\section*{Depletion radius around a cylindrical via}

\textbf{Student.} A via with a positive surface potential depletes the p-type silicon around it. I know how to get the width of a planar depletion layer. Why can't I wrap that layer around the via and keep its width?

\textbf{Lecturer.} Because wrapping changes how much charge sits at each distance from the surface. We shall solve the cylindrical problem and then compare. First the premises, in SI units.

\begin{enumerate}
\item The via is a straight, infinitely long cylinder. The outer surface of its insulating liner is at radius $r=b$, and silicon fills $r>b$. The electrostatic potential $\varphi$ depends on $r$ alone.
\item The silicon has a uniform acceptor density $N$ and a uniform static permittivity $\varepsilon$. The elementary charge is $q>0$.
\item In the depleted shell $b<r<d$ every acceptor is ionized and the mobile carriers contribute no charge, so the charge density is $-qN$. For $r>d$ the silicon is neutral and free of field. There is no sheet charge at $r=d$.
\item The potential is zero in the neutral silicon. The surface potential $\psi=\varphi(b)>0$ is given.
\end{enumerate}

The unknown is the depletion edge $d$, or equally the depletion width $W=d-b$.

\textbf{Student.} You measure $W$ from the liner, not from the metal?

\textbf{Lecturer.} Yes. The acceptors begin at $r=b$, so the metal radius enters this problem through $b$ alone.

\subsection*{The field in the shell}

\textbf{Lecturer.} With the charge density $-qN$, Poisson's equation in the shell is
\begin{equation}
\frac{1}{r}\frac{\mathrm{d}}{\mathrm{d}r}\left(r\frac{\mathrm{d}\varphi}{\mathrm{d}r}\right)=\frac{qN}{\varepsilon}.
\label{poisson}
\end{equation}
Multiply by $r$ and integrate from a radius $r$ inside the shell to the edge $d$.

\textbf{Student.} I need a value for the derivative at one end. Don't I have to know the charge on the metal, or in the liner?

\textbf{Lecturer.} The outer end supplies it. The field vanishes for $r>d$, and without a sheet charge at $r=d$ it is continuous there. Hence $\varphi'(d)=0$, and
\begin{equation}
0-r\frac{\mathrm{d}\varphi}{\mathrm{d}r}=\frac{qN}{\varepsilon}\int_r^d s\,\mathrm{d}s=\frac{qN}{2\varepsilon}\left(d^2-r^2\right).
\end{equation}
The radial field $E=-\mathrm{d}\varphi/\mathrm{d}r$ is therefore
\begin{equation}
E(r)=\frac{qN}{2\varepsilon}\,\frac{d^2-r^2}{r},\qquad b<r<d.
\label{field}
\end{equation}
It is positive, so it points away from the via and ends on the negative acceptors. Nothing about the liner was needed, because $\psi$ is given at its outer surface.

\subsection*{The surface potential}

\textbf{Lecturer.} The potential is zero at $d$. Integrating $E=-\mathrm{d}\varphi/\mathrm{d}r$ from $b$ to $d$ gives $\varphi(b)-\varphi(d)=\psi$, so
\begin{equation}
\psi=\frac{qN}{2\varepsilon}\int_b^d\left(\frac{d^2}{r}-r\right)\mathrm{d}r .
\end{equation}
The first term integrates to a logarithm and the second to a difference of squares:
\begin{equation}
\psi=\frac{qN}{2\varepsilon}\left[d^2\ln\frac{d}{b}-\frac{d^2-b^2}{2}\right].
\label{main}
\end{equation}
This is the relation between surface potential and depletion edge under the four premises.

\textbf{Student.} The two terms have opposite signs. How do I know that one potential doesn't belong to two different edges?

\textbf{Lecturer.} Differentiate (\ref{main}) with respect to $d$. The logarithm contributes $2d\ln(d/b)+d$, and the second term contributes $-d$. What remains is
\begin{equation}
\frac{\mathrm{d}\psi}{\mathrm{d}d}=\frac{qN}{\varepsilon}\,d\ln\frac{d}{b}>0\qquad(d>b).
\label{slope}
\end{equation}
The potential rises strictly with $d$. It starts from zero at $d=b$ and grows without bound, since the logarithm in (\ref{main}) eventually dominates the constant $1/2$ multiplying $d^2$. So each $\psi>0$ has one and only one depletion edge.

\textbf{Student.} Can I see (\ref{slope}) without the cancellation?

\textbf{Lecturer.} Move the edge outward by $\delta d$. A thin shell of radius $d$ is uncovered, with charge of magnitude $2\pi d\,qN\,\delta d$ per unit length. The field lines that end on it cross the whole region from $b$ to $d$. By Gauss's law their field at radius $r$ is $qN\,d\,\delta d/(\varepsilon r)$. Integrating $1/r$ from $b$ to $d$ gives the logarithm in (\ref{slope}).

\subsection*{Solving for the edge}

\textbf{Student.} Equation (\ref{main}) gives $\psi$ from $d$. I have $\psi$ and want $d$.

\textbf{Lecturer.} Begin with the planar layer at the same $N$, $\varepsilon$ and $\psi$. At distance $s$ from a flat surface, the field is $qN(W_0-s)/\varepsilon$, where $W_0$ is the planar width. Its integral from $0$ to $W_0$ is $\psi=qNW_0^2/(2\varepsilon)$, and thus
\begin{equation}
W_0=\sqrt{\frac{2\varepsilon\psi}{qN}} .
\label{planar}
\end{equation}
Now measure lengths in units of $b$:
\begin{equation}
x=\frac{W}{b}=\frac{d}{b}-1,\qquad \eta=\frac{W_0}{b}.
\end{equation}
Dividing (\ref{main}) by $qNb^2/(2\varepsilon)$ turns its left side into $\eta^2$:
\begin{equation}
\eta^2=F(x),\qquad F(x)=(1+x)^2\ln(1+x)-\frac{(1+x)^2-1}{2}.
\label{scaled}
\end{equation}
The doping, permittivity and potential now enter through the single number $\eta$.

\textbf{Student.} But $x$ is still both inside and outside the logarithm.

\textbf{Lecturer.} Set $u=(1+x)^2=d^2/b^2$. Then $\ln(1+x)=\tfrac12\ln u$, and (\ref{scaled}) becomes $2\eta^2=u\ln u-u+1$, or
\begin{equation}
u(\ln u-1)=2\eta^2-1 .
\end{equation}
With $v=\ln u-1$ we have $u=\mathrm{e}^{1+v}$. Dividing by $\mathrm{e}$ leaves $v\,\mathrm{e}^{v}=(2\eta^2-1)/\mathrm{e}$. The Lambert function $\mathcal{L}$ inverts this relation. Since $d>b$ means $u>1$ and hence $v>-1$, the principal branch is the one we need:
\begin{equation}
d=b\exp\left\{\frac12\left[1+\mathcal{L}\left(\frac{2\eta^2-1}{\mathrm{e}}\right)\right]\right\}.
\label{lambert}
\end{equation}
That is the depletion edge in closed form.

\subsection*{Where the curvature correction comes from}

\textbf{Student.} I can evaluate that, but I can't see the planar width in it. Let me try a shortcut. The depleted charge per unit liner area is $qN(d^2-b^2)/(2b)$. This equals $qNW$ times $1+W/(2b)$. If the potential grew by the same factor, then the width at fixed potential would shrink by the fraction $W/(4b)$ to first order. Is that the correction?

\textbf{Lecturer.} Your charge is right, and so is the field it gives at $r=b$. The conditional step fails, because the factor belongs to that radius and not to the whole shell. Factor $d^2-r^2=(d-r)(d+r)$ in (\ref{field}) and write $d+r=2r+(d-r)$:
\begin{equation}
E(r)=\frac{qN}{\varepsilon}\left[(d-r)+\frac{(d-r)^2}{2r}\right].
\label{split}
\end{equation}
The first term is the field of a planar layer with the same width. The second is the excess due to curvature. Relative to the first it is $(d-r)/(2r)$, which equals your $W/(2b)$ at the liner and falls to zero at the edge.

\textbf{Student.} So my factor overcounts the excess everywhere except at the liner.

\textbf{Lecturer.} Yes. Integrate (\ref{split}) over the shell:
\begin{equation}
\psi=\frac{qN}{2\varepsilon}\left[W^2+\int_b^d\frac{(d-r)^2}{r}\,\mathrm{d}r\right].
\label{excess}
\end{equation}
To leading order in $W/b$ we may replace $1/r$ by $1/b$, and the integral becomes $W^3/(3b)$. The potential at fixed width therefore grows by the factor $1+W/(3b)$, not $1+W/(2b)$. Since the planar potential goes as the square of the width, the fractional change in width at fixed potential is half as large and of opposite sign. This gives $-W/(6b)$.

\textbf{Student.} You have $W$ in the correction, yet you want a formula in $W_0$. May I just swap them?

\textbf{Lecturer.} To this order, yes, but we should prove it by inverting the series. For $|x|<1$ the logarithm is $x-x^2/2+x^3/3-x^4/4+\cdots$. Multiplication by $1+2x+x^2$ gives
\begin{equation}
(1+x)^2\ln(1+x)=x+\frac{3x^2}{2}+\frac{x^3}{3}-\frac{x^4}{12}+O(x^5).
\end{equation}
Subtract $[(1+x)^2-1]/2=x+x^2/2$. The linear terms cancel, and
\begin{equation}
\eta^2=x^2+\frac{x^3}{3}-\frac{x^4}{12}+O(x^5).
\label{series}
\end{equation}
Take the positive square root with $\sqrt{1+h}=1+h/2-h^2/8+\cdots$ and $h=x/3-x^2/12+\cdots$. The coefficient of $x^2$ inside the root's expansion is $-1/24-1/72=-1/18$, so
\begin{equation}
\eta=x+\frac{x^2}{6}-\frac{x^3}{18}+O(x^4).
\label{root}
\end{equation}
The right side is analytic at $x=0$ and has slope 1 there. The inverse function theorem then guarantees a power series for $x$ in terms of $\eta$. Insert $x=\eta+\alpha\eta^2+\gamma\eta^3+\cdots$ into (\ref{root}) and compare powers:
\begin{equation}
\alpha+\frac16=0,\qquad \gamma+\frac{\alpha}{3}-\frac1{18}=0 .
\end{equation}
Hence $\alpha=-1/6$ and $\gamma=1/9$. Multiplication by $b$ restores the lengths:
\begin{equation}
W=W_0\left[1-\frac{W_0}{6b}+\frac{W_0^2}{9b^2}+O\!\left(\frac{W_0^3}{b^3}\right)\right].
\label{expansion}
\end{equation}
Keeping the first correction gives the formula we were after:
\begin{equation}
W\simeq W_0\left(1-\frac{W_0}{6b}\right),\qquad W_0\ll b .
\label{first}
\end{equation}
Swapping $W$ for $W_0$ inside the correction alters $\gamma$ but not $\alpha$. As $b\to\infty$ at fixed $W_0$, the planar width returns.

\subsection*{What survives when the curvature is not small}

\textbf{Student.} A narrow via in lightly doped silicon may not satisfy $W_0\ll b$. Does (\ref{first}) then tell me anything?

\textbf{Lecturer.} It gives a lower bound on the width, and the planar width gives an upper bound. Neither statement needs a small $\eta$. Inside the shell, $0<1/r<1/b$. The integral in (\ref{excess}) therefore lies between $0$ and $W^3/(3b)$. In scaled form,
\begin{equation}
x^2<\eta^2<x^2+\frac{x^3}{3}.
\label{squeeze}
\end{equation}
The left inequality says $x<\eta$, so $W<W_0$.

\textbf{Student.} And the right one? It bounds $\eta$ by something containing $x$, which is the wrong way round.

\textbf{Lecturer.} Complete the square by adding the positive term $x^4/36$:
\begin{equation}
\eta^2<x^2+\frac{x^3}{3}+\frac{x^4}{36}=\left(x+\frac{x^2}{6}\right)^2 .
\end{equation}
Both $\eta$ and $x+x^2/6$ are positive, so we may take roots. Then use $x<\eta$ in the quadratic term:
\begin{equation}
\eta<x+\frac{x^2}{6}<x+\frac{\eta^2}{6}.
\end{equation}
Move $\eta^2/6$ to the left and multiply by $b$. Together with the upper bound this reads
\begin{equation}
W_0\left(1-\frac{W_0}{6b}\right)<W<W_0
\label{bounds}
\end{equation}
for every $\psi>0$ under our premises.

\textbf{Student.} If $W_0$ exceeds $6b$, the lower bound is negative.

\textbf{Lecturer.} Then it is true but carries no information, since $W$ is positive anyway. Equation (\ref{lambert}) still gives the edge. For smaller $W_0$ the bounds confine $W$ to an interval of length $W_0^2/(6b)$.

The plot below shows $W/W_0$ from (\ref{lambert}) between its two bounds as a function of $\eta=W_0/b$, the only parameter left in the scaled problem. The solved width follows the lower bound at small $\eta$ and then bends away from it. At $\eta=6$, where the lower bound reaches zero, the width is still 0.74 of the planar value.

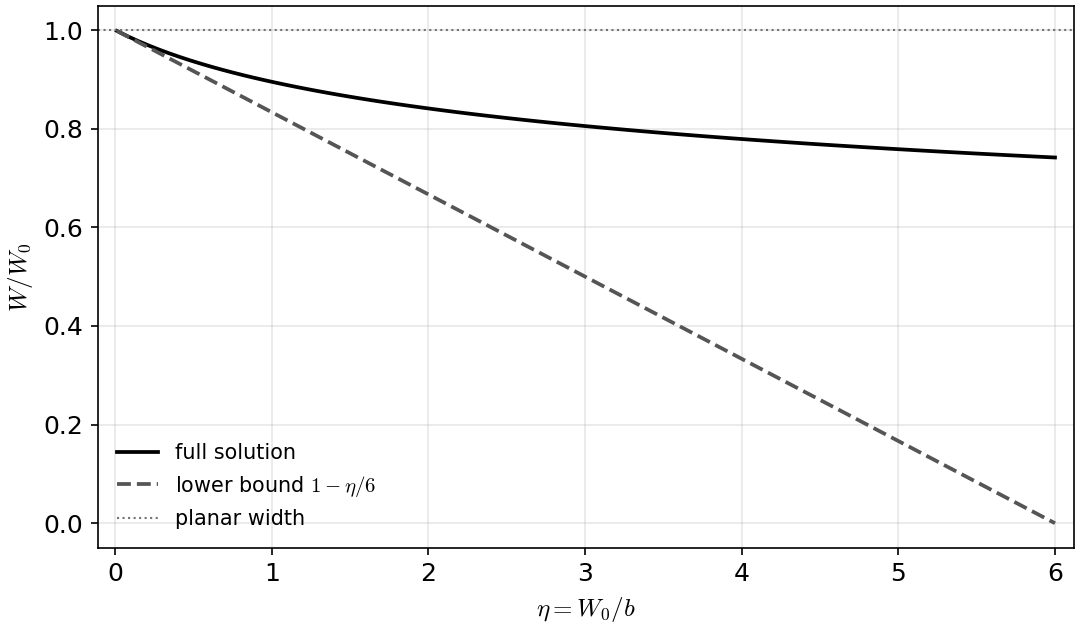

\subsection*{Surface potential and via potential}

\textbf{Student.} One more objection. On a chip I set the potential of the metal, not $\psi$. Can I put the via voltage into (\ref{main})?

\textbf{Lecturer.} No, because part of the potential drops across the liner. Let the liner occupy $a<r<b$, with permittivity $\varepsilon_{\mathrm{l}}$. Add the premise that there is no charge inside it or at its outer surface. Then $r$ times the radial electric displacement is constant through the liner. It equals its value on the silicon side of $r=b$, which (\ref{field}) gives as $qN(d^2-b^2)/2$. The liner field is this constant divided by $\varepsilon_{\mathrm{l}}r$, and the drop from $a$ to $b$ is
\begin{equation}
\Delta\varphi_{\mathrm{l}}=\frac{qN}{2\varepsilon_{\mathrm{l}}}\left(d^2-b^2\right)\ln\frac{b}{a}.
\label{liner}
\end{equation}
The electrostatic potential at the inner liner surface is $\psi+\Delta\varphi_{\mathrm{l}}$ relative to the neutral silicon. An applied voltage also has to be referred to this electrostatic potential through the contact potential difference between the metal and the silicon.

\textbf{Student.} And if there is charge in the liner?

\textbf{Lecturer.} Then (\ref{liner}) changes, while (\ref{main}) stays as it is. The liner charge alters which $\psi$ results from a given voltage. It does not alter which $d$ belongs to a given $\psi$.

\subsection*{A via of one micrometre diameter}

\textbf{Student.} Let me have numbers. The via is 1~$\mu$m across, in p-type silicon doped 10¹⁶~cm$^{-3}$.

\textbf{Lecturer.} Take the diameter as that of the metal core, and an assumed liner thickness of 50~nm. The outer liner radius is then $b=$ 550~nm. For the relative permittivity of silicon use the compiled value 11.7 at 300~K (Ioffe Institute). We also need a surface potential, and I assume $\psi=$ 0.6~V. The widths that follow are results of this model.

\textbf{Student.} Equation (\ref{planar}) gives me $W_0=$ 279~nm. So $\eta=$ 0.506, and the curvature should be visible.

\textbf{Lecturer.} Now solve (\ref{scaled}) for $x$. The depletion edge is at $d=$ 811~nm, and the width is $W=$ 261~nm. The closed form (\ref{lambert}) returns the same edge. Integrating the field from $b$ to this edge recovers the assumed surface potential.

\textbf{Student.} The first-order formula (\ref{first}) gives 255~nm. That lies below the solved width, as (\ref{bounds}) requires.

\textbf{Lecturer.} The shortfall is 2.2 percent of $W$, whereas the planar width is too large by 6.9 percent. With the next term of (\ref{expansion}) the estimate becomes 263~nm, which is closer to the solved width than either. For this model via, the depletion layer is thus 17.9~nm thinner than its planar counterpart at the same surface potential.